# Grain sizes and threshold variance in a metal gate

**The result and its premises.** A rectangular gate of sides $L_x, L_y$ and area $A=L_xL_y$ lies on a polycrystalline metal film. At the interface with the dielectric, grain $i$ covers the area $a_i$ and has the work function $\Phi_i$. For gate sides much longer than the grains,

$$\operatorname{Var}(V_t)=\left(\frac{\sigma_\Phi}{q}\right)^2\frac{\langle a^2\rangle}{\langle a\rangle A}=\left(\frac{\sigma_\Phi}{q}\right)^2\frac{\langle a\rangle}{A}\left[1+\frac{\operatorname{Var}(a)}{\langle a\rangle^2}\right].$$

Here $q>0$ is the elementary charge, and angle brackets are averages per grain: each grain counts once, whatever its area. Three premises carry the derivation.

1. *Linear averaging.* The threshold voltage is $V_t=V_0+\bar\Phi/q$, where $\bar\Phi$ is the mean work function over the gate area and $V_0$ is the same for all devices.
2. *Independent work functions.* The $\Phi_i$ are independent of one another and of the grain pattern, with common mean $\Phi_0$ and common variance $\sigma_\Phi^2$.
3. *Random placement.* The gate falls on the grain pattern at a uniformly distributed position, independent of the work functions, with its edges in fixed directions.

The comments below take the steps in order.

## Comment 1: which areas enter the average

The gate edge cuts grains. Let $b_i$ be the part of $a_i$ that lies under the gate, so that $b_i=a_i$ for a grain wholly inside and $b_i=0$ for a grain wholly outside. The grains cover the film without gaps or overlaps, hence

$$\sum_i b_i=A,\qquad \bar\Phi=\frac1A\sum_i b_i\Phi_i .$$

The weights $b_i/A$ sum to one. This is the property that removes the number of grains as a separate source of variance, as the next comment shows.

## Comment 2: why the fluctuating grain number adds no term

Two things are random: the placement, which fixes the $b_i$, and the work functions. Hold the placement fixed first. By premise 2 the conditional mean is

$$E[\bar\Phi\mid\text{placement}]=\frac1A\sum_i b_i\Phi_0=\Phi_0 .$$

In the conditional variance the cross terms vanish, because different grains are uncorrelated:

$$\operatorname{Var}(\bar\Phi\mid\text{placement})=\frac{1}{A^2}\sum_{i,j}b_ib_j\operatorname{Cov}(\Phi_i,\Phi_j)=\frac{\sigma_\Phi^2}{A^2}\sum_i b_i^2 .$$

The law of total variance adds the mean of the conditional variance to the variance of the conditional mean. The second part is zero, since $\Phi_0$ does not depend on placement. Therefore

$$\operatorname{Var}(\bar\Phi)=\frac{\sigma_\Phi^2}{A^2}\,E\Big[\sum_i b_i^2\Big].$$

The expectation on the right is over placement alone. Independence from grain area has been used twice: a common mean makes the conditional mean constant, and a common variance lets $\sigma_\Phi^2$ leave the sum.

## Comment 3: why one may not write $\sigma_\Phi^2/N$

Suppose $N$ grains have nonzero parts under the gate. The Cauchy–Schwarz inequality gives

$$A^2=\Big(\sum_i b_i\cdot1\Big)^2\le N\sum_i b_i^2,\qquad\text{so}\qquad \frac{1}{A^2}\sum_i b_i^2\ge\frac1N .$$

Equality requires equal parts $b_i$. Unequal parts give a conditional variance above $\sigma_\Phi^2/N$, because a large grain puts a large share of the gate at one work function. The size correction is this inequality made quantitative.

## Comment 4: the average over placement

To make "average per grain" and "uniform position" definite, take a rectangular field of area $S$ that contains $n$ complete grains and has its opposite edges joined. Let no grain extend farther than $D$ along either gate direction, with $D<L_x$ and $D<L_y$. Let the field sides exceed $L_x+D$ and $L_y+D$, so that the gate cannot meet the same grain from two sides.

Let $g$ be the gate region in a reference position and $\mathbf u$ its displacement, uniform over the field. The part of grain $G_i$ under the displaced gate is the integral over $G_i$ of an indicator that equals one when $\mathbf x-\mathbf u$ lies in $g$. Its square is a double integral over two points $\mathbf x,\mathbf y$ of the same grain. Taking the placement average first gives

$$E[b_i^2]=\frac1S\int_{G_i}\!\int_{G_i}\gamma(\mathbf y-\mathbf x)\,d^2x\,d^2y,$$

where $\gamma(\mathbf r)$ is the area of the set of displacements for which both points lie under the gate. Along $x$, two points a distance $|r_x|$ apart fit under a gate of length $L_x$ for displacements spanning $L_x-|r_x|$. The same holds along $y$, so

$$\gamma(\mathbf r)=(L_x-|r_x|)(L_y-|r_y|).$$

Both factors are positive, because two points of one grain satisfy $|r_x|\le D$ and $|r_y|\le D$.

## Comment 5: what "much larger than the grains" means

Within one grain the function $\gamma$ is bounded on both sides:

$$(L_x-D)(L_y-D)\le\gamma\le L_xL_y=A .$$

The double integral of a constant over $G_i\times G_i$ is that constant times $a_i^2$. Summing over grains and dividing by $A^2$ gives

$$\Big(1-\frac{D}{L_x}\Big)\Big(1-\frac{D}{L_y}\Big)\frac{1}{A}\frac{\sum_i a_i^2}{S}\;\le\;\frac{\operatorname{Var}(\bar\Phi)}{\sigma_\Phi^2}\;\le\;\frac1A\frac{\sum_i a_i^2}{S}.$$

The complete grains fill the field, so $S=\sum_i a_i=n\langle a\rangle$, while $\sum_i a_i^2=n\langle a^2\rangle$. The number $n$ cancels:

$$\frac{\sum_i a_i^2}{S}=\frac{\langle a^2\rangle}{\langle a\rangle}.$$

When $D/L_x$ and $D/L_y$ tend to zero, the lower bound approaches the upper one. With $\operatorname{Var}(V_t)=\operatorname{Var}(\bar\Phi)/q^2$ from premise 1, the stated result follows:

$$\operatorname{Var}(V_t)\to\left(\frac{\sigma_\Phi}{q}\right)^2\frac{\langle a^2\rangle}{\langle a\rangle A}.$$

The bounds also settle the sign of the edge effect. At finite gate size the limiting formula is an upper bound on the variance. The arrangement of the grains in the field has dropped out: neither the bounds nor $E[b_i^2]$ refer to a grain's neighbours.

## Comment 6: the edge effect in closed form for rectangular grains

Let grain $i$ be a rectangle with sides $s_i\le L_x$ and $t_i\le L_y$ parallel to the gate edges. The double integral of comment 4 then splits into one factor for each direction. For the $x$ direction, the two orderings of the points contribute equally:

$$\int_0^{s}\!\int_0^{s}(L_x-|x-y|)\,dy\,dx=2\int_0^s\!\int_0^x(L_x-x+y)\,dy\,dx .$$

The inner integral is $L_xx-x^2/2$. The outer one gives

$$2\left(\frac{L_xs^2}{2}-\frac{s^3}{6}\right)=s^2L_x\left(1-\frac{s}{3L_x}\right).$$

With $a_i=s_it_i$, the sum over grains is

$$\operatorname{Var}(V_t)=\left(\frac{\sigma_\Phi}{q}\right)^2\frac{1}{A\,S}\sum_i a_i^2\left(1-\frac{s_i}{3L_x}\right)\left(1-\frac{t_i}{3L_y}\right).$$

This holds at finite gate size under the stated premises. Each bracket tends to one for a long gate side, which recovers comment 5.

## Comment 7: the correction factor and what is held fixed

If all grains have the same area $\langle a\rangle$, then $\langle a^2\rangle=\langle a\rangle^2$ and the limiting result becomes

$$\operatorname{Var}(V_t)_{\rm eq}=\left(\frac{\sigma_\Phi}{q}\right)^2\frac{\langle a\rangle}{A}.$$

The ratio of the two variances is

$$\kappa=\frac{\langle a^2\rangle}{\langle a\rangle^2}=1+\frac{\operatorname{Var}(a)}{\langle a\rangle^2},$$

because $\operatorname{Var}(a)=\langle a^2\rangle-\langle a\rangle^2$. The comparison holds $\langle a\rangle$ fixed. Since $n/S=1/\langle a\rangle$, both films have the same number of grains per unit area.

A second average removes the correction. Choose a point uniformly in the field. It falls in grain $i$ with probability $a_i/S$, and the expected area of the grain that contains it is

$$a_w=\sum_i\frac{a_i}{S}\,a_i=\frac{\langle a^2\rangle}{\langle a\rangle}.$$

This is the area-weighted mean grain area. In terms of it, $\operatorname{Var}(V_t)=(\sigma_\Phi/q)^2a_w/A$ in the large-gate limit. An equal-grain formula supplied with $a_w$ therefore needs no factor, while one supplied with the per-grain mean needs $\kappa$. Using $a_w$ and then multiplying by $\kappa$ would count the size distribution twice.

## Comment 8: two populations of grains

Partial abnormal growth is modelled by two populations. Large grains fill the fraction $f$ of the film area, and small grains fill the rest. Write $f_1=1-f$ and $f_2=f$. Let population $k$ contain $n_k$ grains with mean area $m_k$ and relative standard deviation $c_k$. The area it fills is $n_km_k=f_kS$, so $n_k=f_kS/m_k$. Adding the numbers of grains gives

$$\frac{1}{\langle a\rangle}=\frac{n_1+n_2}{S}=\frac{f_1}{m_1}+\frac{f_2}{m_2}.$$

The mean squared area within population $k$ is $m_k^2(1+c_k^2)$. Adding the squared areas gives

$$a_w=\frac1S\sum_k n_km_k^2(1+c_k^2)=f_1m_1(1+c_1^2)+f_2m_2(1+c_2^2).$$

Now let each population have a single area, $a_1$ for the small grains and $a_2$ for the large ones. Then $c_1=c_2=0$, and with $\rho=a_2/a_1$ the factor becomes

$$\kappa=\frac{a_w}{\langle a\rangle}=\big[(1-f)a_1+fa_2\big]\left[\frac{1-f}{a_1}+\frac{f}{a_2}\right].$$

Multiplying out,

$$\kappa=(1-f)^2+f^2+f(1-f)\left(\rho+\frac1\rho\right).$$

Since $(1-f)^2+f^2=1-2f(1-f)$ and $\rho+1/\rho-2=(\rho-1)^2/\rho$,

$$\kappa=1+f(1-f)\frac{(\rho-1)^2}{\rho}.$$

The factor is one at $f=0$ and at $f=1$, where a single population remains. For fixed $\rho\ne1$ it is largest at $f=1/2$, where $f(1-f)$ peaks, and its value there is $(\rho+1)^2/(4\rho)$.

The variance itself behaves differently. It is proportional to $a_w=a_1+f(a_2-a_1)$, which rises linearly with $f$ up to complete conversion. Beyond $f=1/2$ the factor $\kappa$ falls although the variance still grows, because the equal-grain reference $\langle a\rangle$ grows faster than $a_w$ in relative terms.

## Comment 9: a bimodal tungsten gate in numbers

Consider a model tungsten gate film with square grains aligned with the gate edges. The small grains have an assumed side of 5 nm and the large ones an assumed side of 20 nm. Large grains fill an assumed area fraction $f=0.3$. The assumed standard deviation of the grain work function is 100 meV, the same for both populations. The gate is a square of side 400 nm. The numbers below belong to this model.

A periodic field with these properties can be built from 30 by 30 square cells of side 20 nm. Of these cells, 270 are single large grains. Each of the others is divided into 16 small grains, which makes 10080 small grains in all. The field side is 600 nm, which exceeds the gate side plus the largest grain side, as comment 4 requires.

**Mean areas.** The grain areas are $a_1=25$ nm² and $a_2=400$ nm². The formulas of comment 8 give

$$\langle a\rangle=\left[\frac{1-f}{a_1}+\frac{f}{a_2}\right]^{-1}=34.8\ \text{nm}^2,$$

$$a_w=(1-f)a_1+fa_2=137.5\ \text{nm}^2 .$$

**Correction factor.** With $\rho=16$,

$$\kappa=1+f(1-f)\frac{(\rho-1)^2}{\rho}=3.95.$$

**Threshold spread.** Dividing an energy in meV by $q$ gives the same number in mV. The large-gate formula yields

$$\sigma_{V_t}=\frac{\sigma_\Phi}{q}\sqrt{\frac{a_w}{A}}=2.93\ \text{mV}.$$

Equal grains of area $\langle a\rangle$ would give 1.47 mV. The standard deviation is thus larger by the factor $\sqrt\kappa=1.99$.

How far does the equal-grain formula, supplied with $\langle a\rangle$, underestimate the threshold spread as large grains take over the film? The plot shows both large-gate results against $f$, with the grain sides held at 5 nm and 20 nm, $\sigma_\Phi$ at 100 meV and the gate side at 400 nm. The curves meet at both ends, where a single population remains; in between, the equal-grain value stays too low, rising slowly at first and catching up only steeply near complete conversion.

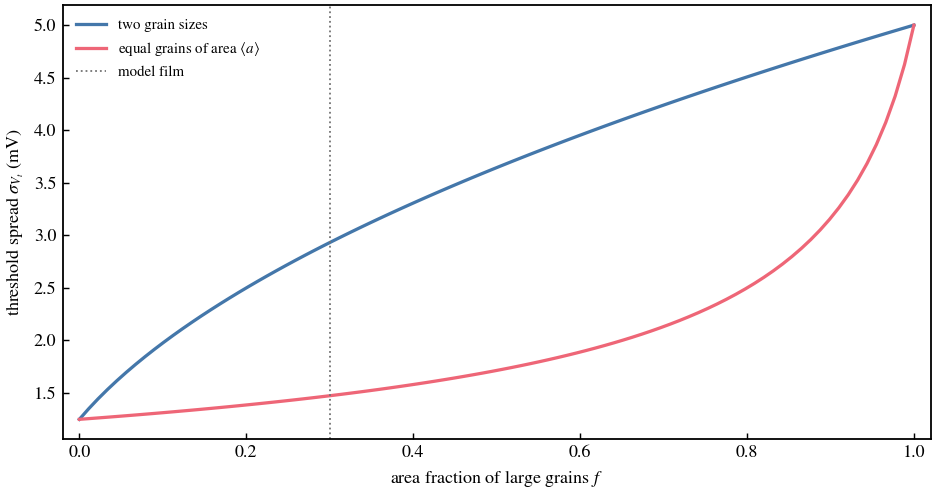

**Edge effect.** For the two square sizes, the closed form of comment 6 becomes

$$\sigma_{V_t}=\frac{\sigma_\Phi}{q\sqrt A}\left[(1-f)a_1\Big(1-\frac{s_1}{3L}\Big)^2+fa_2\Big(1-\frac{s_2}{3L}\Big)^2\right]^{1/2},$$

where $s_1,s_2$ are the grain sides and $L$ is the gate side. Its value is 2.89 mV, below the large-gate value as comment 5 demands. The lower bound of that comment, with $D=s_2$, is 2.78 mV.

**Origin of the spread.** Large grains make up 2.6 % of the grains by number. Their share of the large-gate variance is $fa_2/a_w$, or 87.3 %. In this model a small minority of the counted grains supplies most of the threshold variance, because each grain enters through the square of its area.